# Harmonic parabolic constant of SiC oxidation in a two-site model

## Premises

I take a planar oxide of thickness $X$ growing on silicon carbide at a uniform, constant temperature by the reaction

$$\mathrm{SiC}+\nu\,\mathrm{O_2}\rightarrow\mathrm{SiO_2}+\mathrm{CO},\qquad \nu=\tfrac32 .$$

Let $r$ be the net number of reaction events per unit area and time. Each event consumes $\nu$ oxygen molecules, releases one CO molecule and adds one SiO₂ unit. With $N_{ox}$ the constant number density of these units, $N_{ox}\,dX/dt=r$.

My model has two sites, both at the interface. One holds dissolved O₂ at concentration $c$, the other dissolved CO at concentration $g$. I assume the following.

1. Each site is joined to the ambient by one link, of conductance $D_O/X$ for O₂ and $D_{CO}/X$ for CO. The diffusivities do not depend on thickness or concentration.
2. The outer end of the O₂ link is held at the oxygen solubility $C_O^*$. The ambient is CO-free, so the outer end of the CO link is held at zero.
3. The interface follows the linear rate law $r=k_fc-k_rg$, where $k_f$ and $k_r$ are positive and have the units of a velocity.
4. Growth is quasi-steady: at each thickness the flows into and out of each site balance.

## Solving the two sites

The balances are

$$\frac{D_O}{X}(C_O^*-c)=\nu r,\qquad \frac{D_{CO}}{X}\,g=r .$$

Inserting the rate law, I get

$$\begin{pmatrix}D_O/X+\nu k_f&-\nu k_r\\-k_f&D_{CO}/X+k_r\end{pmatrix}\begin{pmatrix}c\\g\end{pmatrix}=\begin{pmatrix}D_OC_O^*/X\\0\end{pmatrix}.$$

The determinant is $D_OD_{CO}(1+sX)/X^2$, with the inverse length

$$s=\frac{\nu k_f}{D_O}+\frac{k_r}{D_{CO}} .$$

Cramer's rule then gives

$$c=C_O^*\,\frac{1+k_rX/D_{CO}}{1+sX},\qquad g=C_O^*\,\frac{k_fX/D_{CO}}{1+sX},\qquad r=\frac{k_fC_O^*}{1+sX}.$$

I integrate $dt/dX=N_{ox}/r$ from $X=0$ at $t=0$ and find

$$X^2+AX=Bt,\qquad A=\frac2s,\qquad B=\frac{2k_fC_O^*}{N_{ox}\,s}.$$

This defines the parabolic constant $B$. Since $1/B$ is proportional to $s$, it splits into two terms:

$$\boxed{\frac1B=\frac1{B_O}+\frac1{B_{CO}}},\qquad B_O=\frac{2D_OC_O^*}{\nu N_{ox}},\qquad B_{CO}=\frac{2(k_f/k_r)D_{CO}C_O^*}{N_{ox}} .$$

Both terms are positive, so $B$ lies below both $B_O$ and $B_{CO}$.

I cannot drop either site. Pinning $g=0$ by letting $D_{CO}\to\infty$ leaves $B=B_O$, and pinning $c=C_O^*$ by letting $D_O\to\infty$ leaves $B=B_{CO}$. The harmonic sum needs both concentrations free.

## The weights

I define

$$w_O=\frac{B}{B_O},\qquad w_{CO}=\frac{B}{B_{CO}},\qquad w_O+w_{CO}=1 .$$

In terms of these, the solution reads

$$\frac{C_O^*-c}{C_O^*}=w_O\frac{2X}{A+2X},\qquad \frac{k_rg}{k_fC_O^*}=w_{CO}\frac{2X}{A+2X},\qquad \frac{r}{k_fC_O^*}=\frac{A}{A+2X}.$$

The three fractions add to one. They divide the initial rate $k_fC_O^*$ into a part lost to oxygen depletion, a part lost to the back reaction, and a part that still makes oxide. At every thickness the two losses stand in the ratio $w_O:w_{CO}$.

## The activation energy

With $\beta=1/k_BT$, I define the apparent activation energy of a positive quantity $y$ as $E[y]=-d\ln y/d\beta$ at fixed ambient. I write $E=E[B]$, $E_O=E[B_O]$ and $E_{CO}=E[B_{CO}]$. The expressions for the two partial constants give

$$E_O=E[D_O]+E[C_O^*],\qquad E_{CO}=E[D_{CO}]+E[k_f]-E[k_r]+E[C_O^*].$$

By this definition $d(1/y)/d\beta=E[y]/y$. Differentiating the harmonic sum therefore gives $E/B=E_O/B_O+E_{CO}/B_{CO}$, or

$$\boxed{E=\frac{B}{B_O}E_O+\frac{B}{B_{CO}}E_{CO}} .$$

The weights are those that divide the lost rate, and $E$ lies between $E_O$ and $E_{CO}$. This step requires $B_O$ and $B_{CO}$ to be differentiable in temperature.

For a closed form I now take $E_O$ and $E_{CO}$ constant, and let $B_O=B_{CO}=B_\times$ at a crossover value $\beta_\times$. With

$$\delta=\beta-\beta_\times,\qquad \bar E=\tfrac12(E_O+E_{CO}),\qquad \Delta=E_{CO}-E_O,$$

the harmonic sum becomes $1/B=(e^{E_O\delta}+e^{E_{CO}\delta})/B_\times$. Hence

$$B=\frac{B_\times e^{-\bar E\delta}}{2\cosh(\Delta\delta/2)},\qquad w_{CO}=\frac1{1+e^{-\Delta\delta}},\qquad E=\bar E+\frac\Delta2\tanh\frac{\Delta\delta}{2}.$$

One more derivative gives

$$\frac{dE}{d\beta}=w_Ow_{CO}\,\Delta^2\ge0 .$$

So $\ln B$ is concave in $\beta$, and cooling moves $E$ toward the larger of the two energies. At the crossover $B=B_\times/2$ and $E=\bar E$, and $dE/d\beta$ takes its maximum $\Delta^2/4$.

## Numbers for a crossover at 1200 °C

All values in this table are assumed model parameters, so the results below belong to the model. I also assume $N_{ox}$ = 2 × 10²² cm⁻³.

| Quantity | Assumed value at 1200 °C | Assumed activation energy |
|---|---|---|
| $C_O^*$ | 5 × 10¹⁶ cm⁻³ | 0 |
| $D_O$ | 3 × 10⁻⁸ cm²/s | 1.2 eV |
| $D_{CO}$ | 10⁻⁸ cm²/s | 3.0 eV |
| $k_f$ | 0.001 cm/s | 2.0 eV |
| $k_r$ | fixed by the crossover | 2.5 eV |

The condition $B_O=B_{CO}$ requires $k_r=\nu k_fD_{CO}/D_O$, which is 5.00 × 10⁻⁴ cm/s. I then get $B_\times$ = 10 nm²/s, $B$ = 5 nm²/s and $A$ = 200 nm.

An oxide of 300 nm takes 30000 s to grow. At that thickness oxygen depletion removes a fraction 0.375 of the initial rate, the back reaction removes 0.375, and 0.250 remains.

The partial energies are $E_O$ = 1.20 eV and $E_{CO}$ = 2.50 eV, so at the crossover $E$ = 1.85 eV. The two boxed formulas give the following temperature dependence.

| $T$ (°C) | $B_O$ (nm²/s) | $B_{CO}$ (nm²/s) | $B$ (nm²/s) | $w_{CO}$ | $E$ (eV) |
|---|---|---|---|---|---|
| 1000 | 2.27 | 0.453 | 0.378 | 0.833 | 2.28 |
| 1100 | 5.02 | 2.38 | 1.62 | 0.678 | 2.08 |
| 1200 | 10 | 10 | 5 | 0.500 | 1.85 |
| 1300 | 18.2 | 35.0 | 12.0 | 0.343 | 1.65 |
| 1400 | 31.0 | 105 | 23.9 | 0.227 | 1.50 |

Because $\Delta>0$ here, CO removal carries the larger weight below the crossover and oxygen supply carries it above.

The harmonic sum $1/B=1/B_O+1/B_{CO}$ turns two straight Arrhenius lines into one concave curve, which I plot against $\beta$ for $E_O$ = 1.20 eV, $E_{CO}$ = 2.50 eV and $B_\times$ = 10 nm²/s. The curve stays below both lines, approaching $B_O$ on the hot side at the left and the steeper $B_{CO}$ on the cold side at the right. Where the lines cross, at 1200 °C, $B$ is half their common value.

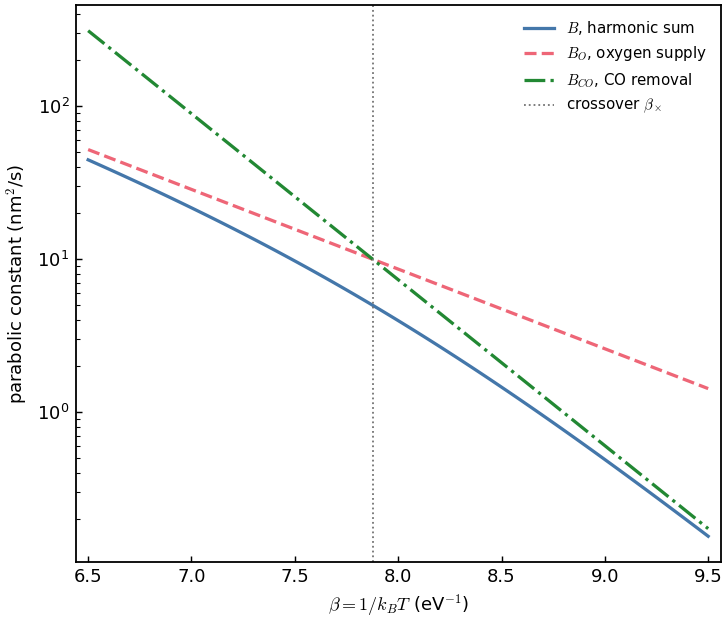

I measure the width of the crossover by the points $\delta=\pm(\ln3)/\Delta$, where $w_{CO}=3/4$ and $1/4$. They lie at 1057 °C and 1377 °C, and $E=\bar E\pm\Delta/4$ falls from 2.175 eV to 1.525 eV between them. Since $\cosh$ is even, a straight Arrhenius line through these two points has activation energy $\bar E$. At the crossover $B$ exceeds the value on that line by the factor $\cosh(\tfrac12\ln3)=2/\sqrt3$, or 1.15.

## Comparison with the continuous film

For the general statement I replace the links by a continuous oxide and keep the linear rate law and quasi-steady growth. I add surface transfer coefficients $h_O$ and $h_{CO}$, each defined as flux divided by the concentration drop at the outer surface. I also let the ambient set an equilibrium CO concentration $C_{CO}^*$ in the oxide.

Steady diffusion with constant diffusivities and no reaction inside the film makes both profiles linear. The surface and film drops then add:

$$c=C_O^*-\nu r\left(\frac1{h_O}+\frac X{D_O}\right),\qquad g=C_{CO}^*+r\left(\frac1{h_{CO}}+\frac X{D_{CO}}\right).$$

Substituting into the rate law gives

$$r=\frac{k_fC_O^*-k_rC_{CO}^*}{1+\nu k_f/h_O+k_r/h_{CO}+sX}.$$

For $k_fC_O^*>k_rC_{CO}^*$ the oxide grows as $X^2+A'X=B't$, with

$$A'=A\left(1+\frac{\nu k_f}{h_O}+\frac{k_r}{h_{CO}}\right),\qquad B'=B\left(1-\frac{k_rC_{CO}^*}{k_fC_O^*}\right).$$

As a numerical check I take the crossover parameters, $C_{CO}^*=0$ and an assumed $h_O=h_{CO}$ = 0.01 cm/s. I solve the four flux balances for the two surface and two interface concentrations at 300 nm and at twice that thickness. The intercept and slope of $N_{ox}/r=(A'+2X)/B'$ give $A'$ = 240 nm and $B'$ = 5 nm²/s. Surface transfer has increased the length $A$, while the parabolic constant equals the two-site value.

The agreement follows from the linear profiles: a film with such a profile carries the same flux as one link of conductance $D/X$, and the surface terms do not grow with $X$. In a CO-free ambient $B'=B$ at every temperature, so the continuous film has the same harmonic parabolic constant and the same weighted activation energy as the two sites.